# Harmonic pole-figure inversion and the ghost problem

## Conventions

An orientation $g$ is the rotation that takes the sample coordinates of a direction to its crystal coordinates. The orientation distribution function (ODF) $f(g)\ge0$ is the volume density of orientations in the invariant measure, with $\int dg=\int f\,dg=1$. A random texture has $f=1$; densities are in multiples of random (m.r.d.).

The pole density $p_{\mathbf h}(\mathbf y)$ is the mean of $f$ over all $g$ with $g\mathbf y=\mathbf h$. Here $\mathbf h$ is a crystal unit vector and $\mathbf y$ a sample unit vector.

For $g=R_z(\alpha)R_y(\beta)R_z(\gamma)$, the quaternion product gives the rotation angle $\omega$:

$$\cos^2\frac\omega2=\cos^2\frac\beta2\,\cos^2\frac{\alpha+\gamma}2.\tag{1}$$

$\mathbf Y_l$ is the column of the $2l+1$ real orthonormal spherical harmonics of degree $l$. Define orthogonal matrices $D_l$ by $\mathbf Y_l(g\mathbf y)=D_l(g)\mathbf Y_l(\mathbf y)$. Their trace is $\chi_l(\omega)=\sin[(2l+1)\omega/2]/\sin(\omega/2)$. With Legendre polynomials $P_l$, the addition theorem reads

$$\mathbf Y_l(\mathbf h)^T\mathbf Y_l(\mathbf y)=\frac{2l+1}{4\pi}P_l(\mathbf h\cdot\mathbf y).\tag{2}$$

A square-integrable ODF has the Peter–Weyl expansion

$$f(g)=\sum_l\operatorname{tr}\left[C_l^TD_l(g)\right],\qquad C_l=(2l+1)\int fD_l\,dg.\tag{3}$$

## Problem 1. Projection of one harmonic

Find the mean of $D_l(g)$ over the rotations with $g\mathbf y=\mathbf h$.

**Solution.** Write $g=g_0r$, where $g_0\mathbf y=\mathbf h$ and $r$ runs over the rotations about $\mathbf y$. The mean of $D_l(r)$ is the orthogonal projector onto the vectors fixed by every $r$.

That space is one-dimensional, since each degree has one axially symmetric harmonic. It contains $\mathbf Y_l(\mathbf y)$, whose squared length is $(2l+1)/4\pi$ by (2). Multiply the projector by $D_l(g_0)$:

$$\langle D_l\rangle=\frac{4\pi}{2l+1}\mathbf Y_l(\mathbf h)\,\mathbf Y_l(\mathbf y)^T.\tag{4}$$

The trace gives $\langle\chi_l\rangle=P_l(\mathbf h\cdot\mathbf y)$.

## Problem 2. The inversion equations

Let $f(\sigma g\tau)=f(g)$ for all $\sigma$ in the crystal rotation group and $\tau$ in the sample rotation group. Relate the coefficients of a pole figure to those of the ODF.

**Solution.** By (3), $C_l$ is unchanged on multiplication by $D_l(\sigma)$ from the left or $D_l(\tau)$ from the right. It therefore connects invariant harmonics alone. Choose real orthonormal bases of these: $k_l^\mu$, $\mu=1,\dots,M(l)$, for the crystal and $s_l^\nu$, $\nu=1,\dots,N(l)$, for the sample. Then

$$f=\sum_{l,\mu,\nu}C_l^{\mu\nu}T_l^{\mu\nu}(g),\qquad T_l^{\mu\nu}(g)=\int k_l^\mu(g\mathbf y)\,s_l^\nu(\mathbf y)\,d\Omega_{\mathbf y}.$$

The $T_l^{\mu\nu}$ are matrix elements of $D_l$ in these bases. Apply (4) term by term:

$$p_{\mathbf h}(\mathbf y)=\sum_{l,\nu}F_l^\nu(\mathbf h)\,s_l^\nu(\mathbf y),\qquad \boxed{F_l^\nu(\mathbf h)=\frac{4\pi}{2l+1}\sum_{\mu=1}^{M(l)}C_l^{\mu\nu}k_l^\mu(\mathbf h)}\tag{5}$$

For complex bases, $k_l^{\mu*}$ replaces $k_l^\mu$ both in $T_l^{\mu\nu}$ and in (5).

A pole figure known on the whole sphere yields $F_l^\nu=\int p_{\mathbf h}s_l^\nu\,d\Omega$. At each $(l,\nu)$, $J$ pole figures give $J$ linear equations for $M(l)$ unknowns. With no further constraint, the solution is unique if and only if the matrix $k_l^\mu(\mathbf h_j)$ has rank $M(l)$. This requires $J\ge M(l)$.

## Problem 3. Counting for cubic crystals

Find $M(l)$ for the rotation group $O$ of Laue class $m\bar3m$. How many pole figures do the even degrees need? Which is the first odd term?

**Solution.** The projector onto the invariant harmonics is $\Pi_l=\frac1{24}\sum_{\sigma\in O}D_l(\sigma)$, and $M(l)=\operatorname{tr}\Pi_l$. The group has the identity and eight rotations by 120°, nine by 180° and six by 90°:

$$M(l)=\frac1{24}\left[2l+1+8\chi_l(2\pi/3)+9(-1)^l+6\chi_l(\pi/2)\right].$$

Starting at $l=0$, $\chi_l(2\pi/3)$ cycles through $1,0,-1$ and $\chi_l(\pi/2)$ through $1,1,-1,-1$. Hence $M(l+12)=M(l)+1$, with these starting values:

| $l$ | 0 | 1 | 2 | 3 | 4 | 5 | 6 | 7 | 8 | 9 | 10 | 11 |
|---|---|---|---|---|---|---|---|---|---|---|---|---|
| $M(l)$ | 1 | 0 | 0 | 0 | 1 | 0 | 1 | 0 | 1 | 1 | 1 | 0 |

$M$ first reaches 2, 3, 4 at $l=12,24,36$. So **at least 1, 2, 3 pole figures** are needed for the even degrees up to **10, 22, 34**. The first odd term is **$l=9$**.

With components $h_1,h_2,h_3$ along the cube axes,

$$k_4^1=\frac18\sqrt{\frac{21}\pi}\left[5(h_1^4+h_2^4+h_3^4)-3\right],$$

$$k_9^1\propto h_1h_2h_3(h_1^2-h_2^2)(h_2^2-h_3^2)(h_3^2-h_1^2).$$

The last polynomial has zero Laplacian. It is unchanged by cyclic permutation and by $(h_1,h_2,h_3)\to(-h_2,h_1,h_3)$, which generate $O$.

## Problem 4. What diffraction loses

Assume kinematic scattering and a centrosymmetric structure, so that Friedel's law holds and the crystal rotation group is that of the Laue class. Assume complete, normalised pole figures of non-overlapping reflections. Which part of $f$ do they determine? Does $f\ge0$ fix the rest?

**Solution.** By Friedel's law, $\mathbf h$ and $-\mathbf h$ contribute with equal weight. The measured pole figure is $\tilde p_{\mathbf h}=\frac12(p_{\mathbf h}+p_{-\mathbf h})$. Since $k_l^\mu(-\mathbf h)=(-1)^lk_l^\mu(\mathbf h)$, (5) gives

$$\tilde F_l^\nu(\mathbf h)=\frac{1+(-1)^l}2F_l^\nu(\mathbf h).\tag{6}$$

Split $f=\tilde f+f_{\rm odd}$ into even and odd degrees. Enough pole figures determine $\tilde f$ to any chosen degree. No number of them contains an odd coefficient. Inversion with the odd coefficients set to zero returns $\tilde f$, and the error $\tilde f-f=-f_{\rm odd}$ is the **ghost**.

For some directions the odd terms vanish before any averaging. If a twofold axis is perpendicular to $\mathbf h$, a crystal rotation takes $\mathbf h$ to $-\mathbf h$. Then

$$k_l^\mu(\mathbf h)=0\quad\text{for odd }l.\tag{7}$$

In $O$ this covers $\langle100\rangle$, $\langle110\rangle$, $\langle111\rangle$ and $\langle211\rangle$.

Non-negativity does not in general remove the ambiguity. For orthorhombic sample symmetry (three twofold axes), the trace count gives $N(l)=\frac14[2l+1+3(-1)^l]$, so $N(9)=4$. The Cauchy–Schwarz inequality gives $|T_9^{1\nu}|\le1$. Thus

$$f_\pm=1\pm T_9^{1\nu}$$

are two different, non-negative, normalised ODFs with cubic and orthorhombic symmetry. Every measured pole figure of either equals 1, as for a random texture.

## Problem 5. The ghost of one peak

Without crystal or sample symmetry, take a peak at the identity,

$$K(\omega)=K_0\cos^{2\kappa}\frac\omega2,$$

with $\kappa$ a positive integer. Find its pole figure, its coefficients, and its even part at $\omega=\pi$.

**Solution.** The binomial theorem gives, for integer $m$,

$$\frac1{2\pi}\int_0^{2\pi}\cos^{2\kappa}\frac\varphi2\,\cos m\varphi\,d\varphi=4^{-\kappa}\binom{2\kappa}{\kappa+m}.\tag{8}$$

Put the $z$ axis along $\mathbf y$. The condition $g\mathbf y=\mathbf h$ fixes $\alpha$ and sets $\beta=\theta$, the angle between $\mathbf h$ and $\mathbf y$. Average over $\gamma$ with (1) and (8), and require unit mean on the sphere:

$$p=(\kappa+1)\cos^{2\kappa}\frac\theta2,\qquad K_0=(\kappa+1)\,4^\kappa\Big/\binom{2\kappa}{\kappa}.$$

A function of $\omega$ alone expands in characters, $K=\sum_l(2l+1)a_l\chi_l$. By Problem 1,

$$p=\sum_l(2l+1)a_lP_l(\cos\theta).\tag{9}$$

Project on $P_l$, insert Rodrigues' formula and integrate by parts $l$ times:

$$a_l=\frac{\kappa+1}2\int_{-1}^1\left(\frac{1+x}2\right)^{\kappa}P_l(x)\,dx=\frac{\kappa!\,(\kappa+1)!}{(\kappa-l)!\,(\kappa+l+1)!}$$

for $l\le\kappa$, and $a_l=0$ beyond. The series is finite.

At $\theta=0$ and $\theta=\pi$, (9) gives $\sum(2l+1)a_l=\kappa+1$ and $\sum(-1)^l(2l+1)a_l=0$. Since $\chi_l(\pi)=(-1)^l$,

$$\tilde K(\pi)=\sum_{l\text{ even}}(2l+1)a_l=\frac{\kappa+1}2,\qquad\text{whereas}\quad K(\pi)=0.$$

For an assumed $\kappa$ = 34, the half-width at half maximum, $2\arccos 2^{-1/(2\kappa)}$, is 16.3°. The true height is 363 m.r.d. The even part has height $\sum_{l\text{ even}}(2l+1)^2a_l$ = 181 m.r.d. It also has a false density of 17.5 m.r.d. at every orientation 180° from the peak.

## Problem 6. Coefficients of a γ fibre

Model an interstitial-free (IF) steel sheet by an assumed body-centred cubic crystal of class $m\bar3m$. Its whole volume belongs to the γ fibre, $\langle111\rangle$ parallel to the sheet normal.

Take the sample $x$ axis along the rolling direction and $z$ along the normal. Take the crystal axes $x,y,z$ along $[1\bar10]$, $[11\bar2]$ and $\mathbf n\parallel[111]$. The fibre is then $R_z(\varphi)$, with $\{111\}\langle110\rangle$ at $\varphi=0$ and $\{111\}\langle112\rangle$ at $\varphi=30^\circ$.

Centre peaks $K$ on all $\sigma R_z(\varphi)$, $\sigma\in O$, with weight $1+\eta\cos6\varphi$. The assumed model parameters are $\kappa$ = 34 and $\eta$ = 0.5; all numbers below belong to this model. Find $C_l$. When are there odd terms?

**Solution.** First the sample symmetry. A half-turn about $z$ shifts $\varphi$ by $\pi$. A half-turn about $x$ reverses $\varphi$, because $R_z(\varphi)R_x(\pi)=R_x(\pi)R_z(-\varphi)$ and $R_x(\pi)\in O$. Both preserve the weight, so the texture is orthorhombic.

A peak centred on $g_0$ has $C_l=(2l+1)a_lD_l(g_0)$. Averaging over $\sigma$ produces $\Pi_l$.

Let $E_m$ project onto the harmonics of azimuthal order $m$ about $z$. For $m>0$, $D_l(R_z(\varphi))$ rotates that pair of harmonics through $m\varphi$. The weighted mean over $\varphi$ keeps $m=0$ and $m=6$:

$$C_l=(2l+1)\,a_l\,\Pi_l\left(E_0+\frac\eta2E_6\right),\tag{10}$$

with $E_6=0$ for $l<6$.

$E_0$ projects onto $\mathbf Y_l(\mathbf n)$, whose cubic components are $k_l^\mu(\mathbf n)$. By (7), $\Pi_lE_0=0$ for odd $l$. **The uniform fibre of this model, $\eta=0$, has no odd part and no ghost.** Every odd coefficient is proportional to $\eta$.

## Problem 7. Inverting the pole figures of the fibre

(a) Recover the axial coefficient of degree 4 from the $\{200\}$ pole figure. (b) Show that $\{200\}$, $\{110\}$ and $\{211\}$ together determine all even coefficients up to $l=34$.

**Solution.** (a) Let $s_4^1=\sqrt{9/4\pi}\,P_4(y_z)$. By (9) and (2), a peak with its pole at $\mathbf y_0=g_0^{-1}\mathbf h$ has $F_l^\nu=4\pi a_ls_l^\nu(\mathbf y_0)$. All cube-axis poles of the peak centres have $y_{0z}=\pm1/\sqrt3$, and $P_4(1/\sqrt3)=-7/18$. Therefore

$$F_4^1(100)=-\tfrac73\sqrt\pi\,a_4.$$

Since $M(4)=1$ and $k_4^1(100)=\frac14\sqrt{21/\pi}$, (5) gives

$$C_4^{11}=\frac{9\,F_4^1(100)}{4\pi\,k_4^1(100)}=-\sqrt{21}\,a_4.$$

Directly from (10), $C_4^{11}=9a_4\sqrt{4\pi/9}\,k_4^1(\mathbf n)$, which is the same value. Numerically, $a_4$ = 0.564, $F_4^1$ = −2.33 and $C_4^{11}$ = −2.58.

(b) The matrix $k_l^\mu(\mathbf h_j)$ has the same rank as its Gram matrix. By (2),

$$G_{ij}=\frac{4\pi}{2l+1}\sum_\mu k_l^\mu(\mathbf h_i)k_l^\mu(\mathbf h_j)=\frac1{24}\sum_{\sigma\in O}P_l(\mathbf h_i\cdot\sigma\mathbf h_j).$$

Number the directions $\langle100\rangle$, $\langle110\rangle$, $\langle211\rangle$ as 1, 2, 3. For even $l$, counting the angles between axes gives

$$\begin{aligned}
G_{11}&=\tfrac13\left[1+2P_l(0)\right],\\
G_{22}&=\tfrac16\left[1+4P_l(\tfrac12)+P_l(0)\right],\\
G_{33}&=\tfrac1{12}\left[1+2P_l(\tfrac56)+2P_l(\tfrac23)+2P_l(\tfrac12)+P_l(\tfrac13)+4P_l(\tfrac16)\right],\\
G_{12}&=\tfrac13\left[2P_l(\tfrac1{\sqrt2})+P_l(0)\right],\\
G_{13}&=\tfrac13\left[P_l(\tfrac2{\sqrt6})+2P_l(\tfrac1{\sqrt6})\right],\\
G_{23}&=\tfrac16\left[2P_l(\tfrac{\sqrt3}2)+P_l(\tfrac1{\sqrt3})+2P_l(\tfrac1{\sqrt{12}})+P_l(0)\right].
\end{aligned}$$

$G$ is positive semidefinite with rank at most $M(l)$. The rank equals $M(l)$ when the sum of its principal minors of order $M(l)$ is positive. Over the even degrees from 4 to 34, the smallest such sum is 1.8 × 10⁻⁸, so the rank is full throughout.

The model's series ends at $l=\kappa$. The three pole figures thus return its whole even part, with no truncation error.

## Problem 8. The ghost along the γ fibre

Compare the true ODF with the result of the inversion at $g=R_z(\psi)$.

**Solution.** Sort the rotations of $O$ by $\cos\beta=\mathbf n\cdot\sigma\mathbf n$, and find $\alpha+\gamma$ from (1).

| $\cos\beta$ | Number | Rotations | $\alpha+\gamma$ |
|---|---|---|---|
| $1$ | 3 | identity; threefold about $\mathbf n$ | 0°, ±120° |
| $1/3$ | 9 | fourfold; three twofold about $\langle110\rangle$ | ±60°, 180° |
| $-1/3$ | 9 | other threefold; twofold about $\langle100\rangle$ | ±60°, 180° |
| $-1$ | 3 | twofold perpendicular to $\mathbf n$ | not needed |

In the first three rows $6(\alpha+\gamma)$ is a multiple of 360°. The last row has $\cos(\beta/2)=0$.

*True density.* The angle between $\sigma R_z(\varphi)$ and $R_z(\psi)$ follows from (1) with $\alpha+\gamma$ replaced by $\alpha+\gamma+\varphi-\psi$. Integrate over $\varphi$ with (8):

$$f(\psi)=A+\eta B\cos6\psi,$$

$$A=\frac{\kappa+1}8\left[1+3\left(\tfrac23\right)^\kappa+3\left(\tfrac13\right)^\kappa\right],\qquad B=A\,\frac{\binom{2\kappa}{\kappa+6}}{\binom{2\kappa}{\kappa}}.$$

*Split by degree.* Insert (10) in (3). Because $\Pi_l$ is symmetric, the sine terms drop out:

$$B=\sum_{l\ge6}(2l+1)a_lq_l,\qquad q_l=\tfrac12\operatorname{tr}(\Pi_lE_6)\ge0.$$

The sign holds because $\Pi_l$ and $E_6$ are orthogonal projectors. Each rotation enters the mean with $\frac12\operatorname{tr}[D_l(\sigma)E_6]=d^{\,l}_{66}(\beta)\cos6(\alpha+\gamma)$. Wigner's formula, with $t=\cos^2(\beta/2)$, is

$$d^{\,l}_{66}=\sum_{j=0}^{l-6}(-1)^j\binom{l+6}j\binom{l-6}j\,t^{\,l-j}(1-t)^j.$$

The four rows have $t=1,\frac23,\frac13,0$, so

$$q_l=\frac18\left[1+3^{1-l}\sum_{j=0}^{l-6}(-1)^j\binom{l+6}j\binom{l-6}j\left(2^{\,l-j}+2^j\right)\right].$$

This gives $q_7=q_{11}=0$, as $M(7)=M(11)=0$ requires, and $q_9$ = 0.0816.

*Result of the inversion.* By (6), the odd degrees are lost:

$$\boxed{\tilde f(\psi)=A+\eta\,(B-\Delta)\cos6\psi,\qquad\Delta=\sum_{l\text{ odd},\ l\ge9}(2l+1)a_lq_l}$$

For the model sheet, $A$ = 4.38, $B$ = 1.53 and $\Delta$ = 0.133. The $l=9$ term supplies 86% of $\Delta$. In m.r.d.:

| Orientation | True $f$ | Inverted $\tilde f$ | Ghost $\tilde f-f$ |
|---|---|---|---|
| $\{111\}\langle110\rangle$ | 5.141 | 5.075 | -0.067 |
| $\{111\}\langle112\rangle$ | 3.609 | 3.675 | 0.067 |

The mean density $A$ along the fibre is recovered. The maxima come out too low and the minima too high. The lost fraction of the modulation, $\Delta/B$, does not depend on $\eta$. Across three assumed values of $\kappa$ it grows as the fibre sharpens:

| $\kappa$ | Half-width of $K$ | Pole figures needed, at least | $\Delta/B$ |
|---|---|---|---|
| 10 | 30.0° | 1 | 0.24% |
| 22 | 20.3° | 2 | 4.9% |
| 34 | 16.3° | 3 | 8.7% |

Further pole figures cannot reduce this loss, by (6). Within the family (10), for $\kappa\ge6$, the odd part can be rebuilt: $C_4^{11}$ fixes $\kappa$, since $a_4$ increases with $\kappa$, and $C_6$ fixes $\eta$, since $a_6>0$ and $q_6>0$. The odd coefficients so obtained rest on the assumed shape of the fibre; the pole figures alone determine $\tilde f$.

Compared with the true density $f(\psi)$, the inverted $\tilde f(\psi)$ oscillates along the fibre about the same mean $A$, but with an amplitude smaller by 8.7%. Both are plotted for $\kappa$ = 34 and $\eta$ = 0.5. The ghost, the gap between the curves, vanishes where $\cos6\psi=0$ and is largest in size, 0.067 m.r.d., at the $\{111\}\langle110\rangle$ maxima and the $\{111\}\langle112\rangle$ minima.

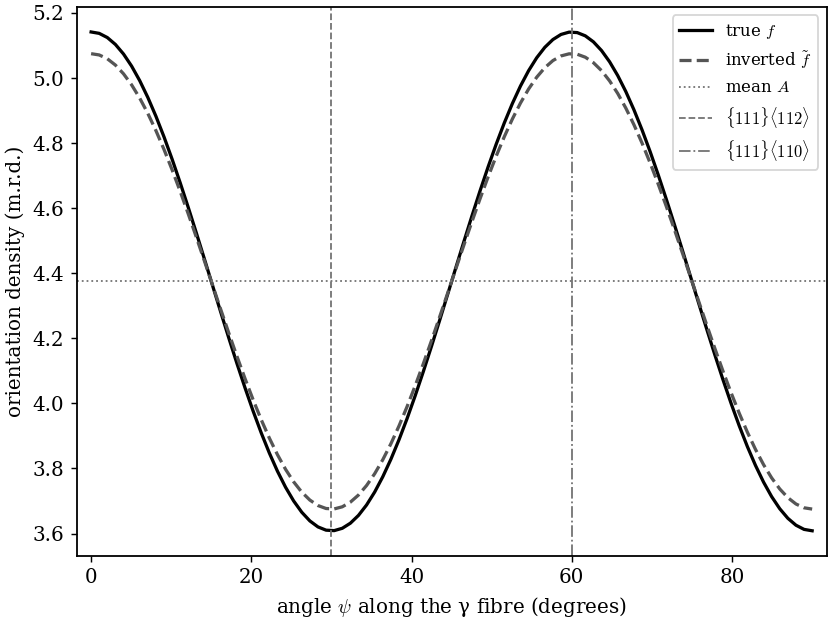

